\section*{A driven well inferred from its electron localisation function}

\paragraph{Definition.}
Take a determinant of smooth orthonormal complex orbitals $\phi_i$ of one spin, with $n=\sum_i|\phi_i|^2>0$ and $\mathbf j=\mathrm{Im}\sum_i\phi_i^*\nabla\phi_i$. Its pair density is
\begin{equation}
P=\sum_{i<k}|\phi_i(\mathbf r)\phi_k(\mathbf r+\mathbf s)-\phi_k(\mathbf r)\phi_i(\mathbf r+\mathbf s)|^2 .
\end{equation}
Expanding in $\mathbf s$ and averaging over directions gives $nCs^2/3+O(s^4)$, where, by Lagrange's identity,
\begin{equation}\label{eq:C}
C=\frac1n\sum_{i<k}|\phi_i\nabla\phi_k-\phi_k\nabla\phi_i|^2
=\sum_i|\nabla\phi_i|^2-\frac{(\nabla n)^2}{4n}-\frac{j^2}{n}.
\end{equation}
A filled Fermi sphere supplies the reference for the electron localisation function:
\begin{equation}
C_{\rm unif}=\tfrac35(6\pi^2)^{2/3}n^{5/3},\qquad
\chi=\frac{C}{C_{\rm unif}},\qquad
\mathrm{ELF}=\frac1{1+\chi^2}.
\end{equation}
Gauge transformations and Galilei boosts multiply all orbitals, at corresponding points, by a common phase $e^{i\theta(\mathbf r,t)}$. Each difference in \eqref{eq:C} gains the factor $e^{2i\theta}$, so the ELF is invariant. One orbital gives $C=0$, $\mathrm{ELF}=1$.

\paragraph{Problem.}
Two same-spin electrons, taken as non-interacting, occupy a model semiconductor dot with assumed effective mass $m=0.2\,m_e$ and potential
\begin{equation}
V=\tfrac12m\left[\omega^2(x-A\sin\Omega t)^2+\omega_\perp^2(y^2+z^2)\right],\qquad \omega_\perp>\omega\ne\Omega .
\end{equation}
They fill the two lowest levels, carried along without free oscillation. Rounded data on the $x$ axis, made for this exercise, at $\hbar\Omega=10$ meV:
\begin{itemize}
\item a local ELF minimum moves as $a\sin\Omega t$, with $a=(3.00\pm0.03)$ nm;
\item its value is $E_0=0.841\pm0.002$;
\item at distance $d=2$ nm from it, before the adjacent maximum, the ELF is $E_1=0.950\pm0.002$.
\end{itemize}
Errors are independent standard deviations; $m$, $\Omega$, $d$ carry none. Find $\omega$, $\omega_\perp$, $A$.

\paragraph{Forward model.}
Insert $\phi_k=\psi_k(x-\xi,y,z)\,e^{im\dot\xi x/\hbar+i\theta_k(t)}$, with $\psi_k$ the static eigenstates, into the Schr\"odinger equation. Terms linear in $x$ cancel if $\ddot\xi+\omega^2\xi=\omega^2A\sin\Omega t$; the rest fixes $\theta_k$. Hence
\begin{equation}
\xi=\frac{A\sin\Omega t}{1-\Omega^2/\omega^2}.
\end{equation}
Put $\ell^2=\hbar/m\omega$, $b^2=\hbar/m\omega_\perp$, $w=(x-\xi)^2/\ell^2$. On the axis $|\phi_0|^2=e^{-w}/(\pi^{3/2}\ell b^2)$, and $\psi_1/\psi_0=\sqrt2\,(x-\xi)/\ell$, so
\begin{equation}
n=(1+2w)|\phi_0|^2,\qquad C=\frac{2|\phi_0|^2}{\ell^2(1+2w)},
\end{equation}
\begin{equation}
\chi=K\Big(\frac{\omega}{\omega_\perp}\Big)^{2/3}e^{g(w)},\qquad
g=\tfrac23w-\tfrac83\ln(1+2w),\qquad
K=\frac{10\pi}{3(6\pi^2)^{2/3}}.
\end{equation}
Since $g'=-2(7-2w)/[3(1+2w)]$, the ELF rises from its minimum at $x=\xi$ to maxima at $w=7/2$. The profile moves rigidly.

\paragraph{Inversion.}
With $\chi_i=\sqrt{1/E_i-1}$, the equation $g(w)=\ln(\chi_1/\chi_0)$ has a single root in $0<w<7/2$, namely $w=0.162$. Then
\begin{equation}\label{eq:inv}
\omega=\frac{\hbar w}{md^2},\qquad
\omega_\perp=\omega\Big(\frac{K}{\chi_0}\Big)^{3/2},\qquad
A=a\Big(1-\frac{\Omega^2}{\omega^2}\Big).
\end{equation}

\paragraph{Errors.}
To first order, $\epsilon_i\equiv\delta\ln\chi_i=-\delta E_i/[2E_i(1-E_i)]$ and $g'\,\delta w=\epsilon_1-\epsilon_0$. Differentiating \eqref{eq:inv},
\begin{align}
\delta\omega/\omega&=\kappa(\epsilon_0-\epsilon_1),&
\kappa&=\frac{3(1+2w)}{2w(7-2w)}=1.84,\\
\delta\omega_\perp/\omega_\perp&=(\kappa-\tfrac32)\epsilon_0-\kappa\epsilon_1,\\
\delta A/A&=\delta a/a+\beta\kappa(\epsilon_0-\epsilon_1),&
\beta&=\frac{2\Omega^2}{\omega^2-\Omega^2}=1.46.
\end{align}
The gain $\kappa$ diverges as the second reading approaches either extremum, and $\beta$ diverges at resonance. The standard deviations of $\epsilon_0$ and $\epsilon_1$ are 0.75\% and 2.1\%. Adding independent contributions in quadrature gives the model's parameters:
\begin{align}
\hbar\omega&=(15.4\pm0.6)\ \mathrm{meV},\\
\hbar\omega_\perp&=(30.7\pm1.2)\ \mathrm{meV},\\
A&=(1.74\pm0.11)\ \mathrm{nm}.
\end{align}
They satisfy $\omega_\perp>\omega>\Omega$. The reading $E_1$ supplies 86\% of the variance of $A$.

\paragraph{Role of the current.}
Here $j^2/n=n(m\dot\xi/\hbar)^2$. Omitting this term from \eqref{eq:C} multiplies $\chi_0$ by $1+\dot\xi^2/(2\ell^2\omega^2)$. The value at $x=\xi$ would then oscillate between 0.841 at the turning points and 0.820 at $\xi=0$, although the density moves rigidly.

The ELF on the $x$ axis is plotted against $x-\xi$ for the inferred $\hbar\omega=15.4$ meV and $\hbar\omega_\perp=30.7$ meV, with $a=3.00$ nm and $\hbar\Omega=10$ meV. The full profile is the same at all times: it passes through the two readings and rises to flat maxima at $|x-\xi|=9.3$ nm. With $j^2/n$ omitted, the curve at $\xi=0$, where the electrons move fastest, lies lower everywhere and falls off much earlier in the tails.

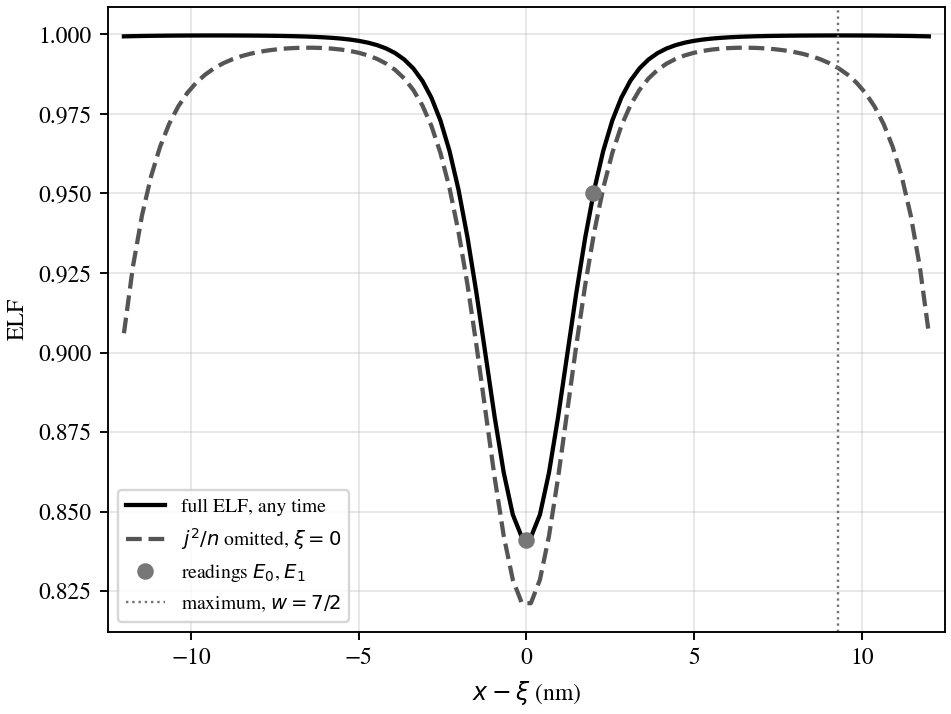

